# Two-resistance law and surface equilibrium: how CdTe growth responds to changed conditions

## Law and criterion

Cadmium vapour carried in H₂ deposits by Cd(g) + ½Te₂(g) ⇌ CdTe(s). The premises are:

1. The gas is ideal, isothermal and in a steady state. The solid is pure CdTe, and no other condensed phase forms.
2. Cd crosses a planar film of thickness $\delta$ by Fick diffusion with coefficient $D$, without convection or reaction in the film. Its partial pressure is $p_b$ at the outer edge and $p_s$ at the surface. The boundary-layer coefficient is $h=D/\delta$.
3. The Te₂ pressure at the surface is held at $p_{\rm Te}$. It fixes the equilibrium Cd pressure $p_{\rm eq}=K(T)/\sqrt{p_{\rm Te}}$, where $K$ is the dissociation constant.
4. The net incorporation flux is $k(p_s-p_{\rm eq})/RT$, with $k$ independent of both partial pressures.

The molar flux, counted positive towards the solid, obeys the **two-resistance law**

$$J=\frac{p_b-p_{\rm eq}}{RT\,(1/h+1/k)}.\tag{1}$$

With the Damköhler number $\mathrm{Da}=k/h$, the fraction of the driving pressure left at the surface is

$$f=\frac{p_s-p_{\rm eq}}{p_b-p_{\rm eq}}=\frac{1}{1+\mathrm{Da}}.\tag{2}$$

Define the supersaturations $\sigma_b=p_b/p_{\rm eq}-1$ and $\sigma_s=p_s/p_{\rm eq}-1$. The surface supersaturation and the affinity of deposition at the surface are

$$\sigma_s=f\sigma_b,\qquad \Delta\mu_s=RT\ln(1+\sigma_s).\tag{3}$$

**Local equilibrium** within a tolerance $\varepsilon$ means $|\sigma_s|\le\varepsilon$, which is equivalent to

$$1+\mathrm{Da}\ \ge\ |\sigma_b|/\varepsilon.\tag{4}$$

Thus $k/h\gg1$ makes $f$ small and puts the flux under transport control, whereas local equilibrium requires $1+k/h\gg|\sigma_b|$.

## The question

How do $J$ and $\sigma_s$ respond to a change of gas speed, total pressure, sticking coefficient, Cd supply, Te₂ pressure or temperature?

The model takes $\delta=\sqrt{DL/u}$, the diffusion length for gas passing at speed $u$ over a substrate of length $L$. With total pressure $P$, molar mass $M$ of Cd, and constant sticking coefficient $\gamma$ and dissociation enthalpy $\Delta H$, its laws are

$$h=\sqrt{\frac{Du}{L}},\quad D=D_0\Big(\frac{T}{T_0}\Big)^{3/2}\frac{P_0}{P},\quad k=\gamma\sqrt{\frac{RT}{2\pi M}},\quad \frac{d\ln K}{d\ln T}=\frac{\Delta H}{RT}\equiv\theta.\tag{5}$$

The base conditions are $T_0$ = 650 K, $P_0$ = 100 kPa, $p_b$ = 0.1 Pa, $p_{\rm Te}$ = 1 Pa, $u$ = 40 cm/s and $L$ = 5 cm. The Cd mass is 112.41 amu and the tolerance is $\varepsilon$ = 0.1. The assumed parameters are $D_0$ = 2 cm²/s, $\gamma$ = 0.01, $\Delta H$ = 290 kJ/mol and a base value $p_{\rm eq}$ = 1.0 × 10⁻⁶ Pa. All numerical results belong to this model.

In the base state $h$ = 4 cm/s and $k$ = 87.5 cm/s, so Da = 21.9 and $f$ = 0.0437. The flux is 7.08 × 10⁻⁷ mol/(m² s). Although the film takes 95.6 % of the driving pressure, $\sigma_b$ = 99999 leaves $\sigma_s$ = 4370. Growth is transport-controlled, yet the surface violates criterion (4).

## Answer by reasoning

For deposition, $\sigma_b>0$, put $w=1/\sigma_b$. Small changes obey

$$d\ln J=(1-f)\,d\ln h+f\,d\ln k+(1+w)\,d\ln p_b-w\,d\ln p_{\rm eq}-d\ln T,\tag{6}$$

$$d\ln\sigma_s=(1-f)(d\ln h-d\ln k)+(1+w)(d\ln p_b-d\ln p_{\rm eq}).\tag{7}$$

Each step controls the flux in proportion to its share of the resistance: $1-f$ for the film and $f$ for the surface. Inserting (5) gives the exponents for one variable $x$, with the other five fixed.

| $x$ | $\partial\ln J/\partial\ln x$ | $\partial\ln\sigma_s/\partial\ln x$ |
|---|---|---|
| $u$ | $(1-f)/2$ | $(1-f)/2$ |
| $P$ | $-(1-f)/2$ | $-(1-f)/2$ |
| $\gamma$ | $f$ | $-(1-f)$ |
| $p_b$ | $1+w$ | $1+w$ |
| $p_{\rm Te}$ | $w/2$ | $(1+w)/2$ |
| $T$ | $-(1+f)/4-w\theta$ | $(1-f)/4-(1+w)\theta$ |

The base state has small $f$ and $w$, which leads to the following predictions.

**Fourfold gas speed.** The film thins and $h$ doubles, so the flux nearly doubles. The surface must incorporate this flux with unchanged $k$, so $\sigma_s$ rises by the same factor.

**Fourfold total pressure.** At fixed $p_b$ the coefficient $h$ halves, and $J$ and $\sigma_s$ fall to about half. At fixed Cd mole fraction $p_b$ rises with $P$, and the two exponents add to $(1+f)/2+w$. The sign then reverses, and both quantities about double.

**Halved sticking coefficient.** The smaller resistance doubles, so the flux loses a fraction of about $f$. Carrying almost the same flux with half the $k$ nearly doubles $\sigma_s$.

**Doubled Cd supply.** Both resistances are unchanged and the driving pressure about doubles. So do $J$ and $\sigma_s$.

**Te₂ pressure cut to a quarter.** This doubles $p_{\rm eq}$ and lowers the flux by the small fraction $w$. The supersaturation is measured against $p_{\rm eq}$ and about halves.

**Heating.** The coefficients rise as $h\propto T^{3/4}$ and $k\propto T^{1/2}$, but the concentration $p_b/RT$ falls faster, and $p_{\rm eq}$ grows. The flux therefore falls although both steps speed up. With $\theta$ = 53.7, the relative fall of $\sigma_s$ is far steeper than that of $J$.

## Answer by calculation

Primes mark the changed state. The estimate for multiplying $x$ by $\lambda$ is $\lambda^n$, where $n$ is the tabulated exponent in the base state. The full values follow from (1), (3) and (5).

| Change | $J'/J$, estimate | $J'/J$, full | $\sigma_s'/\sigma_s$, estimate | $\sigma_s'/\sigma_s$, full | $\Delta\mu_s'/RT$ |
|---|---|---|---|---|---|
| none | 1 | 1 | 1 | 1 | 8.38 |
| $4u$ | 1.94 | 1.92 | 1.94 | 1.92 | 9.03 |
| $4P$, fixed $p_b$ | 0.515 | 0.511 | 0.515 | 0.511 | 7.71 |
| $4P$, fixed mole fraction | 2.06 | 2.04 | 2.06 | 2.04 | 9.10 |
| $\gamma/2$ | 0.970 | 0.958 | 1.94 | 1.92 | 9.03 |
| $2p_b$ | 2.00 | 2.00 | 2.00 | 2.00 | 9.08 |
| $p_{\rm Te}/4$ | 0.999993 | 0.999990 | 0.500 | 0.500 | 7.69 |
| $T$ = 700 K | 0.981 | 0.980 | 0.0191 | 0.0220 | 4.58 |
| $T$ = 820 K | 0.941 | 0.303 | 4.07 × 10⁻⁶ | 5.02 × 10⁻⁶ | 0.0217 |

For the six isothermal changes, the largest relative difference between estimate and full value is 1.3 %. At 820 K the flux falls further than estimated, because $p_{\rm eq}$ approaches $p_b$. The term $w\theta$ grows from 5.37 × 10⁻⁴ in the base state to 89.6, and there it dominates the flux exponent.

None of the isothermal changes produces local equilibrium. In the base state (4) demands Da ≥ 1.00 × 10⁶, while even $\gamma=1$ gives Da = 2190.

Heating meets the criterion by lowering $\sigma_b$. Solving $\sigma_s=\varepsilon$ gives 805 K, and the flux vanishes at the temperature $T_r$ where $p_{\rm eq}=p_b$:

$$\frac1{T_r}=\frac1{T_0}-\frac{R}{\Delta H}\ln\frac{p_b}{p_{\rm eq}(T_0)}.\tag{8}$$

This gives $T_r$ = 828 K. Since $\theta>1/4$ up to $T_r$, the supersaturation falls monotonically on the way. Between these two temperatures the model solid grows in local equilibrium, and above $T_r$ it evaporates.

Both supersaturations fall by orders of magnitude on heating from 650 K, with $u$, $P$, $\gamma$, $p_b$ and $p_{\rm Te}$ at their base values, while the flux at first hardly changes. On the logarithmic axis $\sigma_s$ runs below $\sigma_b$ by the nearly constant factor $1+\mathrm{Da}$ and crosses the tolerance $\varepsilon$ = 0.1 at 805 K. The full $J'/J$ follows its power-law estimate until $p_{\rm eq}$ becomes comparable to $p_b$, and then drops towards zero as $T$ approaches $T_r$.

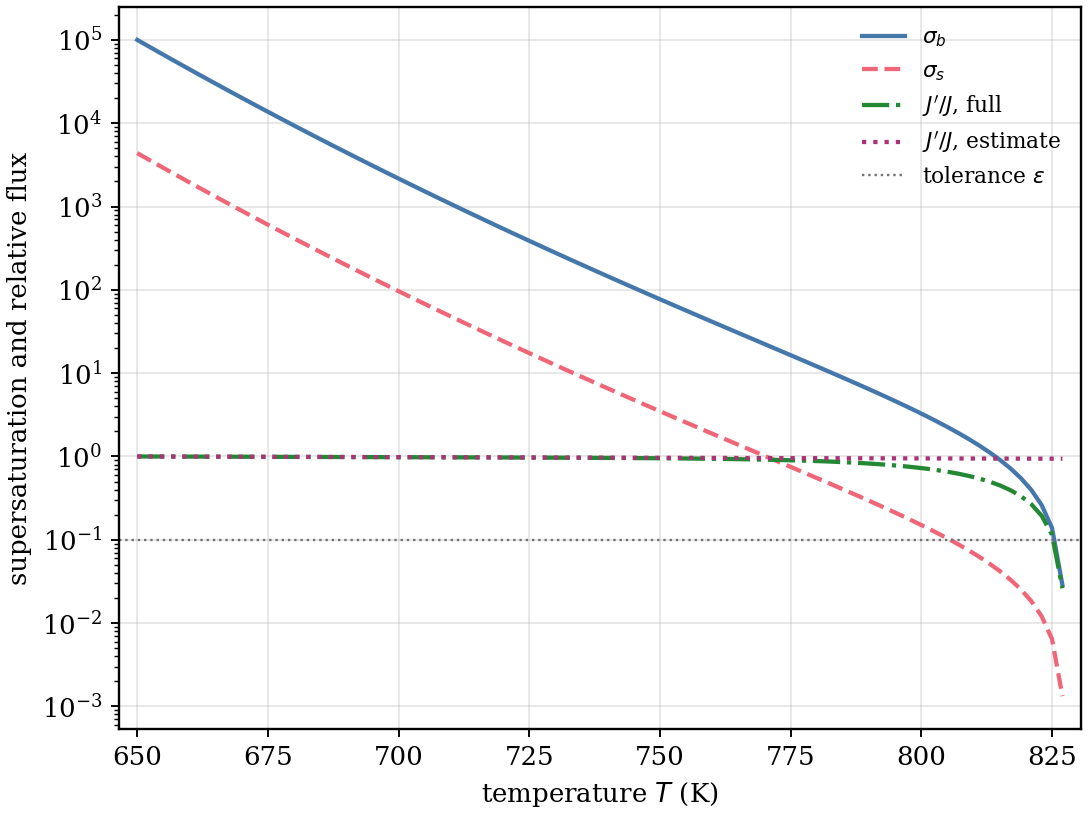

## Proofs

**Flux and surface pressure.** Let $z$ be the distance from the surface. Steady diffusion requires $d^2p/dz^2=0$, so the profile is linear and the film carries $J=h(p_b-p_s)/RT$. The surface consumes the same flux. Hence

$$p_b-p_s=\frac{RTJ}{h},\qquad p_s-p_{\rm eq}=\frac{RTJ}{k}.$$

Adding the two equations gives (1). Dividing the second by their sum gives (2), and dividing $p_s-p_{\rm eq}=f(p_b-p_{\rm eq})$ by $p_{\rm eq}$ gives $\sigma_s=f\sigma_b$.

**Affinity and criterion.** For ideal gases over the pure solid,

$$\Delta\mu_s=\mu_{\rm Cd}+\tfrac12\mu_{\rm Te_2}-\mu_{\rm CdTe}=RT\ln\frac{p_s\sqrt{p_{\rm Te}}}{K}=RT\ln\frac{p_s}{p_{\rm eq}},$$

which completes (3). Inserting $\sigma_s=\sigma_b/(1+\mathrm{Da})$ into $|\sigma_s|\le\varepsilon$ gives (4).

**Model laws.** For a Maxwell distribution, the impingement flux is the concentration $p_s/RT$ times $\sqrt{RT/2\pi M}$. The fraction $\gamma$ is incorporated. The evaporation flux is taken to be independent of $p_s$ and must cancel the incorporation at $p_s=p_{\rm eq}$, which gives premise 4 with the $k$ of (5). The last relation in (5) is the van 't Hoff equation. At fixed $p_{\rm Te}$ it integrates to

$$p_{\rm eq}(T)=p_{\rm eq}(T_0)\exp\Big[\frac{\Delta H}{R}\Big(\frac1{T_0}-\frac1T\Big)\Big],$$

and setting this equal to $p_b$ gives (8).

**Response.** Since $f=h/(h+k)$,

$$-d\ln\Big(\frac1h+\frac1k\Big)=(1-f)\,d\ln h+f\,d\ln k,\qquad d\ln f=(1-f)(d\ln h-d\ln k).$$

Since $p_b/(p_b-p_{\rm eq})=1+w$,

$$d\ln(p_b-p_{\rm eq})=(1+w)\,d\ln p_b-w\,d\ln p_{\rm eq}.$$

Substitution into the logarithmic differentials of (1) and of $\sigma_s=f\,(p_b-p_{\rm eq})/p_{\rm eq}$ gives (6) and (7).